# How do I get the conductivity law of a diode die from temperature and power readings, and how well is it fixed?

I am working with a model of a 4H-SiC diode die: a slab of assumed thickness $L$ = 0.35 mm and assumed area $A$ = 1 mm². The dissipated power $P$ enters uniformly through the top face, the side faces are insulated, and the bottom face is held at $T_0$ = 300 K.

The table gives the steady temperature of the top face. The values are made for the exercise and rounded to whole kelvins. Each has an independent error of zero mean and standard deviation $\sigma$ = 1 K, rounding included, and the powers are taken as free of error.

| Reading $i$ | $P_i$ (W) | $T_i$ (K) | $(T_i-T_0)/P_i$ (K/W) |
|---|---|---|---|
| 1 | 30 | 332 | 1.07 |
| 2 | 60 | 367 | 1.12 |
| 3 | 90 | 411 | 1.23 |
| 4 | 120 | 459 | 1.32 |
| 5 | 150 | 520 | 1.47 |
| 6 | 180 | 590 | 1.61 |

A constant conductivity would make the last column constant, but it rises. I am to describe the die by

$$k(T)=k_0\left(\frac{T}{T_0}\right)^{-n},\qquad n>1,$$

with neither $k_0$ nor $n$ given. How do I find them without solving a nonlinear heat equation numerically for every trial pair? How do the errors of the readings carry through? And does this law imply a largest power that the die can conduct?

---

## Answer

The Kirchhoff transformation gives the top temperature in closed form, so the inverse problem becomes algebra in two unknowns. All numbers below follow from your made-up readings and assumed dimensions. They belong to the model die and are not measured properties of 4H-SiC.

### 1. The forward problem

The premises are a steady state, Fourier's law with a scalar conductivity that depends on position through the absolute temperature alone, and a heat source density $q$ that does not depend on temperature. One part of the surface, the sink, is held at $T_0$, and the heat flux is prescribed on the rest. The temperature obeys

$$\nabla\cdot\big(k(T)\,\nabla T\big)+q=0 .$$

Define the Kirchhoff variable

$$D(T)=\frac{1}{k_0}\int_{T_0}^{T}k(T')\,dT' . \tag{1}$$

By the chain rule $k_0\nabla D=k\nabla T$. Hence $k_0\nabla^2D+q=0$, with $D=0$ on the sink and with the normal component of $-k_0\nabla D$ equal to the prescribed flux elsewhere. This is the boundary value problem for the temperature rise in the same body with constant conductivity $k_0$, and its solution is unique. So **$D$ is the rise computed with constant $k_0$**.

Write $m=n-1>0$. For the power law the integral is

$$D=\frac{T_0}{m}\left[1-\left(\frac{T}{T_0}\right)^{-m}\right], \tag{2}$$

and solving for $T$ gives

$$\boxed{\,T=T_0\left[1-(n-1)\frac{D}{T_0}\right]^{-1/(n-1)}} \tag{3}$$

The right side of (2) increases with $T$ and approaches $T_0/m$ as $T\to\infty$ without reaching it. A steady solution with finite temperature therefore exists if and only if the constant-conductivity rise satisfies $D<T_0/(n-1)$ at every point of the body.

In your slab $q=0$ and the flux is $P/A$ at every height $z$ above the base, so $D=Pz/(k_0A)$. At the top face

$$D=RP,\qquad R=\frac{L}{k_0A},\qquad T(P)=T_0\left[1-\frac{mRP}{T_0}\right]^{-1/m}. \tag{4}$$

The readings depend on the two parameters $R$ and $n$, and $k_0$ follows from $R$ and the dimensions.

Equations (1) and (4) also explain your last column. The conductivity that a constant-$k$ analysis would extract from one reading is

$$\frac{LP}{A\,(T-T_0)}=\frac{1}{T-T_0}\int_{T_0}^{T}k(T')\,dT' ,$$

which is the mean of $k$ over the temperature interval spanned by the die. It is 328 W/(m K) for the first reading and 217 W/(m K) for the last. Since $k$ falls with temperature, this mean lies below $k_0$ and falls as the power rises.

### 2. Two readings determine both parameters

Put $y=\ln(T/T_0)$ and substitute $T'=T_0e^{s}$ in (1). The relation between power and top temperature becomes

$$RP=T_0\,F(y,m),\qquad F(y,m)=\int_0^y e^{-ms}\,ds=\frac{1-e^{-my}}{m}. \tag{5}$$

For two readings with $y_j>y_i>0$, the unknown $R$ cancels in the ratio:

$$\frac{P_j}{P_i}=\frac{F(y_j,m)}{F(y_i,m)} . \tag{6}$$

To see whether (6) fixes $m$, define

$$\mu(y,m)=-\frac{\partial\ln F}{\partial m}=\frac{\int_0^y s\,e^{-ms}\,ds}{\int_0^y e^{-ms}\,ds}=\frac1m-\frac{y}{e^{my}-1}. \tag{7}$$

This is the mean of $s$ over the interval from $0$ to $y$ with weight $e^{-ms}$, so $0<\mu<y$. It increases with $y$, because

$$\frac{\partial\mu}{\partial y}=\frac{e^{-my}\,(y-\mu)}{F}>0 .$$

It starts as $y/2$ for small $y$ and tends to $1/m$ for large $y$.

The logarithm of the right side of (6) has the derivative $-(\mu_j-\mu_i)<0$ with respect to $m$. That side therefore falls strictly, from $y_j/y_i$ at $m\to0$ to $1$ at $m\to\infty$. It follows that **a solution with $n>1$ exists, and is unique, if and only if**

$$1<\frac{P_j}{P_i}<\frac{y_j}{y_i}.$$

Readings 3 and 6 have $P_6/P_3$ = 2 and $y_6/y_3$ = 2.15, so they meet the condition. The root of (6) gives $n$ = 1.41. Equation (5) then gives $R$ = 0.984 K/W, which corresponds to $k_0$ = 356 W/(m K).

### 3. How a small error propagates

All error formulas from here on are of first order in the errors. Take the logarithm of (5) and vary $R$, $P$, $T$ and $n$ at fixed $T_0$. By (1), the derivative of $\ln D$ with respect to $T$ is $k/(k_0D)$. By (7), its derivative with respect to $n$ is $-\mu$. Thus

$$\delta\ln R+\delta\ln P=\frac{k}{k_0D}\,\delta T-\mu\,\delta n ,$$

or, solved for the temperature,

$$\delta T=S\,\big(\delta\ln R+\delta\ln P+\mu\,\delta n\big),\qquad S=RP\left(\frac{T}{T_0}\right)^{n}. \tag{8}$$

At known power, each reading thus measures one combination, $\delta\ln R+\mu\,\delta n$, with standard error $\sigma/S$. Separating $n$ from $R$ requires readings with different $\mu$.

For two readings, divide (8) by $S$, set $\delta\ln P=0$ and subtract:

$$\delta n=\frac{\delta T_j/S_j-\delta T_i/S_i}{\mu_j-\mu_i},\qquad \sigma_n=\frac{\sigma}{\mu_j-\mu_i}\sqrt{\frac{1}{S_i^2}+\frac{1}{S_j^2}} . \tag{9}$$

The second formula uses the independence of the two errors. With the parameters of section 2, $S_3$ = 138 K, $S_6$ = 460 K and $\mu_6-\mu_3$ = 0.169, so this pair fixes the exponent to $\sigma_n$ = 0.045. The cooler reading contributes the larger share of the variance, because its $S$ is smaller.

### 4. Using all six readings

With equal and independent errors, take as the estimate the pair $(R,n)$ that minimises

$$\chi^2=\frac{1}{\sigma^2}\sum_{i=1}^{6}e_i^2,\qquad e_i=T_i-T(P_i),$$

where $T(P)$ is given by (4). Near a trial pair, (8) turns this into the linear problem of minimising

$$\sum_i\big[e_i-S_i(\delta\ln R+\mu_i\,\delta n)\big]^2 ,$$

with $S_i$ and $\mu_i$ evaluated at the model temperatures $T(P_i)$. This is a straight-line fit of $e_i/S_i$ against $\mu_i$ with weights $S_i^2$. Introduce the total weight and the weighted mean and variance of $\mu$:

$$G=\sum_iS_i^2,\qquad \bar\mu=\frac1G\sum_iS_i^2\mu_i,\qquad V=\frac1G\sum_iS_i^2(\mu_i-\bar\mu)^2 .$$

Use $\xi=\delta\ln R+\bar\mu\,\delta n$ in place of $\delta\ln R$. The bracket becomes $e_i-S_i\xi-S_i(\mu_i-\bar\mu)\,\delta n$. Because $\sum_iS_i^2(\mu_i-\bar\mu)=0$, the two normal equations decouple, and their solution is

$$\xi=\frac1G\sum_iS_ie_i,\qquad \delta n=\frac{1}{GV}\sum_iS_i(\mu_i-\bar\mu)\,e_i,\qquad \delta\ln R=\xi-\bar\mu\,\delta n . \tag{10}$$

Start from the two-reading solution, apply these corrections, and repeat; this is the Gauss–Newton iteration. After three steps the next correction is less than a thousandth of the standard errors derived below. The fit is then:

| $i$ | $T(P_i)$ (K) | $e_i$ (K) | $S_i$ (K) | $\mu_i$ |
|---|---|---|---|---|
| 1 | 331.4 | 0.63 | 33.7 | 0.049 |
| 2 | 367.7 | -0.73 | 78.4 | 0.100 |
| 3 | 410.2 | 0.84 | 137.7 | 0.153 |
| 4 | 460.1 | -1.06 | 216.8 | 0.207 |
| 5 | 519.3 | 0.73 | 323.0 | 0.263 |
| 6 | 590.2 | -0.18 | 466.5 | 0.321 |

From the table, $\sqrt G$ = 629 K, $\bar\mu$ = 0.280, $\sqrt V$ = 0.0555 and $\chi^2$ = 3.33. In the linearised problem the residuals are the projection of six independent errors onto a space of $6-2=4$ dimensions, so the expected value of $\chi^2$ is 4. The residuals are no larger than the stated errors lead one to expect.

**Standard errors.** In the linearised model, (10) also gives the response of the fitted parameters to changes in the data: replace $e_i$ by $\delta T_i$. Insert $\langle\delta T_i\,\delta T_j\rangle=\sigma^2\delta_{ij}$ to obtain

$$\operatorname{Var}\xi=\frac{\sigma^2}{G},\qquad \sigma_n^2=\frac{\sigma^2}{GV},\qquad \operatorname{Cov}(\xi,\delta n)=0 . \tag{11}$$

The covariance vanishes through the same sum that decoupled the normal equations. For any constant $\lambda$ we have $\delta\ln R+\lambda\,\delta n=\xi+(\lambda-\bar\mu)\,\delta n$, and therefore

$$\operatorname{Var}\big(\delta\ln R+\lambda\,\delta n\big)=\frac{\sigma^2}{G}\left[1+\frac{(\lambda-\bar\mu)^2}{V}\right]. \tag{12}$$

Setting $\lambda=0$ gives the relative error of $R$, which is 0.82 %. At fixed dimensions $\delta\ln k_0=-\delta\ln R$, so $k_0$ has the same relative error. The inferred parameters of the model, with one standard error each, are:

- $n$ = 1.448 ± 0.029
- $R$ = 0.973 ± 0.008 K/W
- $k_0$ = 359.8 ± 2.9 W/(m K)

**Correlation.** From $\delta\ln k_0=\bar\mu\,\delta n-\xi$ and (11), the correlation coefficient of $k_0$ and $n$ is

$$\rho=\frac{\bar\mu}{\sqrt{\bar\mu^2+V}},$$

which here is 0.981. A larger $k_0$ lowers the model temperatures and a larger $n$ raises them, so the two changes partly compensate in the fit.

The conductivity at temperature $T$ has $\ln k=\ln k_0-ny$, so its error is $\delta\ln k=-(\delta\ln R+y\,\delta n)$. This is the case $\lambda=y$ of (12), and the variance is smallest at $y=\bar\mu$. The readings thus fix the conductivity best at $T_0e^{\bar\mu}$ = 397 K. There it is 239.9 W/(m K), with a relative error $\sigma/\sqrt G$ of 0.16 %.

**The role of the power range.** For $RP\ll T_0$ at fixed $n$, the leading terms are $S\simeq RP$ and $\mu\simeq RP/(2T_0)$. If all powers are multiplied by a common factor within this regime, $G$ scales as its square and so does $V$. By (11), $\sigma_n$ then scales as the inverse square of that factor. Evaluating (11) in full for the fitted model, with every power reduced to one third, gives $\sigma_n$ = 0.43. That is about as large as $n-1$ itself, so such a series would leave open whether $n$ exceeds 1.

### 5. Errors shared by all readings

Equations (11) and (12) assume independent errors. An error common to all readings has to be carried through separately.

**Power scale and dimensions.** The model (4) contains $R$ and $P$ through their product. If all stated powers are too high by a factor $1+\varepsilon$, the fitted $R$ is divided by that factor and the fitted $k_0$ is multiplied by it, while $n$ and the residuals are unchanged. Errors in $L$ and $A$ do not enter the fit. They reach $k_0$ through

$$\delta\ln k_0=\delta\ln L-\delta\ln A-\delta\ln R .$$

**A sink that is warmer than stated.** Suppose the bottom face is at a uniform temperature $T_b$, while $k_0$ and $D$ remain defined with respect to $T_0$. The variable $D$ is still linear in $z$ with the same slope, but it starts from $D(T_b)$. At the top face

$$D(T)=RP+D(T_b). \tag{13}$$

For $T_b=T_0+b$, equation (2) gives $D(T_b)=b$ to first order. Since $dT/dD=(T/T_0)^n$, the readings shift by

$$\delta T_i=b\left(\frac{T_i}{T_0}\right)^n=\frac{b\,S_i}{RP_i}.$$

Inserting this in (10) gives the bias, meaning the fitted value minus the true one, of an analysis that ignores the offset:

$$\delta n=\frac{b}{RGV}\sum_i\frac{S_i^2(\mu_i-\bar\mu)}{P_i},\qquad \delta\ln R=\frac{b}{RG}\sum_i\frac{S_i^2}{P_i}-\bar\mu\,\delta n .$$

An assumed offset $b$ = 1 K lowers the fitted $n$ by 0.038 and the fitted $k_0$ by 1.7 %. Both shifts exceed the standard errors of section 4. To keep the bias of $n$ below $\sigma_n$, the sink temperature must be known to better than 0.76 K.

**A contact resistance under the die.** Let a uniform, temperature-independent thermal resistance $r$ lie between the bottom face and the sink, so that $T_b=T_0+rP$. Expanding (2) about $T_0$ and inserting the result in (13) gives

$$D(T)=(R+r)\,P-\frac{n\,r^2P^2}{2T_0}+O(r^3). \tag{14}$$

To first order in $r$ this is the original model with $R+r$ in place of $R$. The fit then returns the correct exponent, but its resistance is the sum of those of die and contact, and the residuals give no sign of the contact.

As an example, take an assumed $r$ = 0.05 K/W, reduce the resistance of the die by the same amount and keep $n$. The die then has $k_0$ = 379 W/(m K), which is 5.4 % above the value of section 4. With the full equation (13), this model gives $\chi^2$ = 3.71, compared with 3.33 without the contact. The difference is less than 1, the increase that corresponds to one standard error in a fitted parameter. These readings therefore do not distinguish the two models, and the quoted error of $k_0$ rests on your premise that the bottom face itself is at $T_0$.

### 6. Extrapolation and the limiting power

Return to the model with the bottom face at $T_0$, and add the premise that the fitted power law continues to hold above the temperatures of the readings.

The temperature predicted at another power follows from (4). By (8), its standard error is $S$ times the square root of (12) with $\lambda=\mu$, where $S$ and $\mu$ are evaluated at that power:

$$\sigma_T=\frac{\sigma S}{\sqrt G}\sqrt{1+\frac{(\mu-\bar\mu)^2}{V}} .$$

At $P$ = 250 W the prediction is 822 ± 6 K. A calculation with constant $k_0$ would give $T_0+RP$ = 543 K.

In the slab, $D$ is largest at the top face. The existence condition of section 1 therefore reads $P<P_*$, with

$$P_*=\frac{T_0}{(n-1)R}=\frac{A}{L}\int_{T_0}^{\infty}k(T)\,dT . \tag{15}$$

For $P\ge P_*$ there is no steady solution. The second form shows the cause: the power conducted through the slab is $A/L$ times the integral of $k$ between the temperatures of its faces, and for $n>1$ that integral stays finite however hot the top becomes.

The error is $\delta\ln P_*=-(\delta\ln R+\delta n/m)$, which is the case $\lambda=1/m$ of (12). The result is

$$P_*=688\pm38\ \text{W}.$$

Its relative error of 5.6 % is larger than that of $R$ because $1/m$ = 2.23 lies farther from $\bar\mu$ than zero does.

The limit is 3.8 times the highest power in your table, and by (15) it depends on $k$ at all temperatures above $T_0$. A conductivity that follows the fitted law up to the highest fitted temperature and stays constant above it gives the same six model temperatures. Its integral diverges, so it has a steady solution at every power. Your readings thus determine $k_0$ and $n$ over the interval from 300 K to about 590 K, while the finite value of $P_*$ follows from the added premise that the power law holds beyond that interval.

Two curves of top-face temperature against power pass through the six readings together and part only above 180 W: the fitted power law grows ever steeper, while the law with $k$ held constant above 590 K continues as a straight line. Both use $n$ = 1.448 and $R$ = 0.973 K/W, with the bottom face at 300 K. The line $T_0+RP$ for constant $k_0$ falls increasingly far below the readings as the power rises.

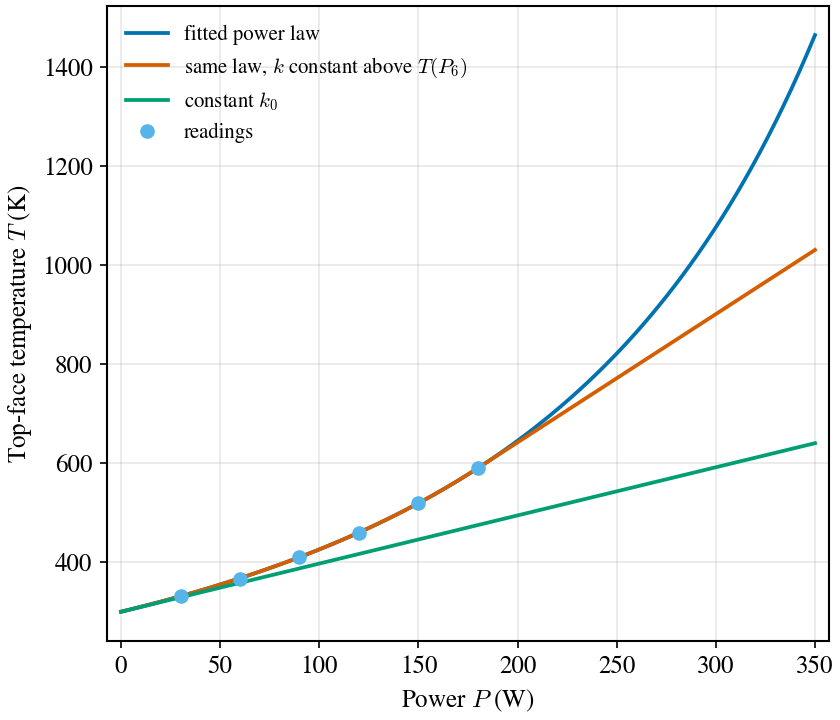

